# Order the states of a twisting magnetic layer

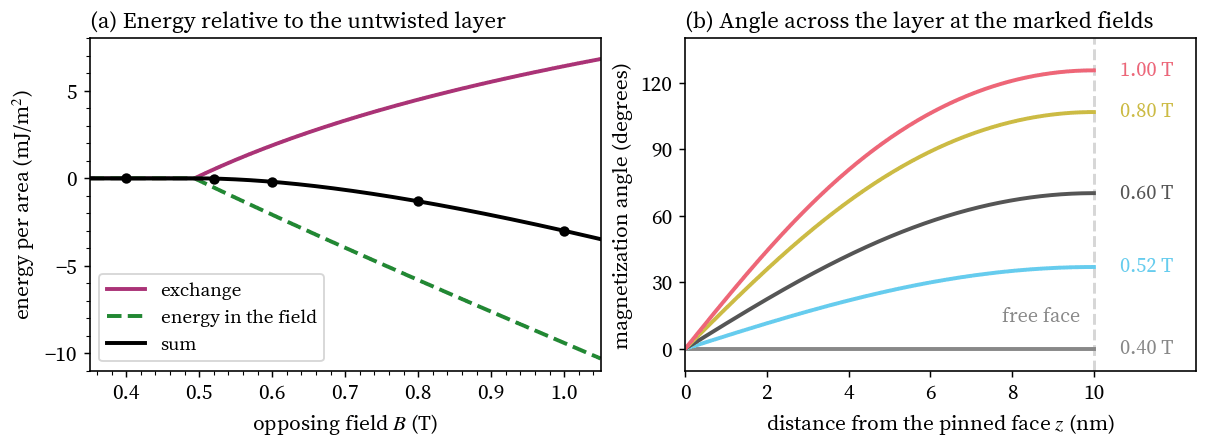

A soft magnetic layer, 10 nm thick, is held at one face so that its magnetization there cannot turn. A field points against the held direction and is slowly raised. The curves follow the lowest-energy state of this layer in a continuum model with rigid pinning and no magnetic anisotropy. Angles are measured from the held direction, so full alignment with the field would be 180°.

**Task.** Cover the legend in (a) and the field labels in (b).

1. Which curve in (a) is the exchange energy (the cost of neighbouring moments not being parallel), which is the energy in the field, and which is their sum?
2. Put the five profiles in (b) in order of increasing field.
3. Does the twist set in with a jump or continuously?

**Line of reasoning**

*The energies.* Signs are enough. The untwisted layer has perfectly parallel moments, so twisting can only raise the exchange energy: that is the magenta curve. The sum can never be positive, because the layer is free to stay untwisted. Of the two remaining curves, the sum must be the higher one, since it contains the positive exchange cost. It is black, and the dashed green curve is the energy in the field.

*The profiles.* Balance of torques inside the layer gives

$$2A\,\theta''=-MB\sin\theta ,$$

where $\theta$ is the angle at depth $z$, primes are derivatives with respect to $z$, $A$ is the exchange stiffness, $M$ the magnetization and $B$ the field. This is the equation of a pendulum, with depth in place of time and the field in place of gravity. Each curved profile in (b) is a quarter swing: it passes the lowest point at the pinned face, moving fastest, and comes to rest at the free face, where the curve is level.

All these quarter swings must take the same "time", 10 nm. A pendulum with a wider swing is slower, so it needs stronger gravity to finish on schedule. A larger angle at the free face therefore means a stronger field. The order is grey, light blue, dark grey, yellow, salmon.

The flat grey line comes first for a related reason. Even the smallest swing takes a finite time. If the field is too weak, a quarter swing doesn't fit into 10 nm, and the layer stays straight.

*The threshold, from one profile.* Uncover the labels. Read the light blue angle at the free face and convert it to radians. For a moderate amplitude $\theta_t$, a pendulum's period is longer than that of a tiny swing by the fraction $\theta_t^2/16$, here a little under 3%. The period varies as $1/\sqrt{B}$, so making up the delay takes about 5% more field. The twist should thus begin near

$$\frac{0.52\ \text{T}}{1.05}\approx 0.495\ \text{T}.$$

Panel (a) offers an independent check: find the field at which the magenta and green curves part.

*Jump or continuous?* At that parting point, magenta and green leave zero with finite slopes that are equal and opposite. They cancel, and black leaves zero flat. The slope of the black curve measures how much magnetization along the held direction has been lost, because the state is already at its energy minimum and a small change in field acts only through the field term. A slope that starts from zero means a loss that starts from zero: the onset is continuous.

The second black dot shows how gentle this is. On the scale of (a) it sits on the zero line, like the first. Yet its profile in (b) is the light blue one, whose free face has already turned well away from the held direction. Near the onset, a large rotation is almost free of charge.

*Where the process leads.* In the two strongest fields the free face has passed 90°, like a pendulum swinging above the horizontal. It can go on towards 180°, but a pendulum that is to come to rest exactly upright needs infinite time. In this model, then, no finite field aligns the free face completely, however far the layer is driven.

In a real bilayer the pinning magnet yields somewhat, which lowers the threshold, and anisotropy in the soft layer can shift the onset or even make it abrupt.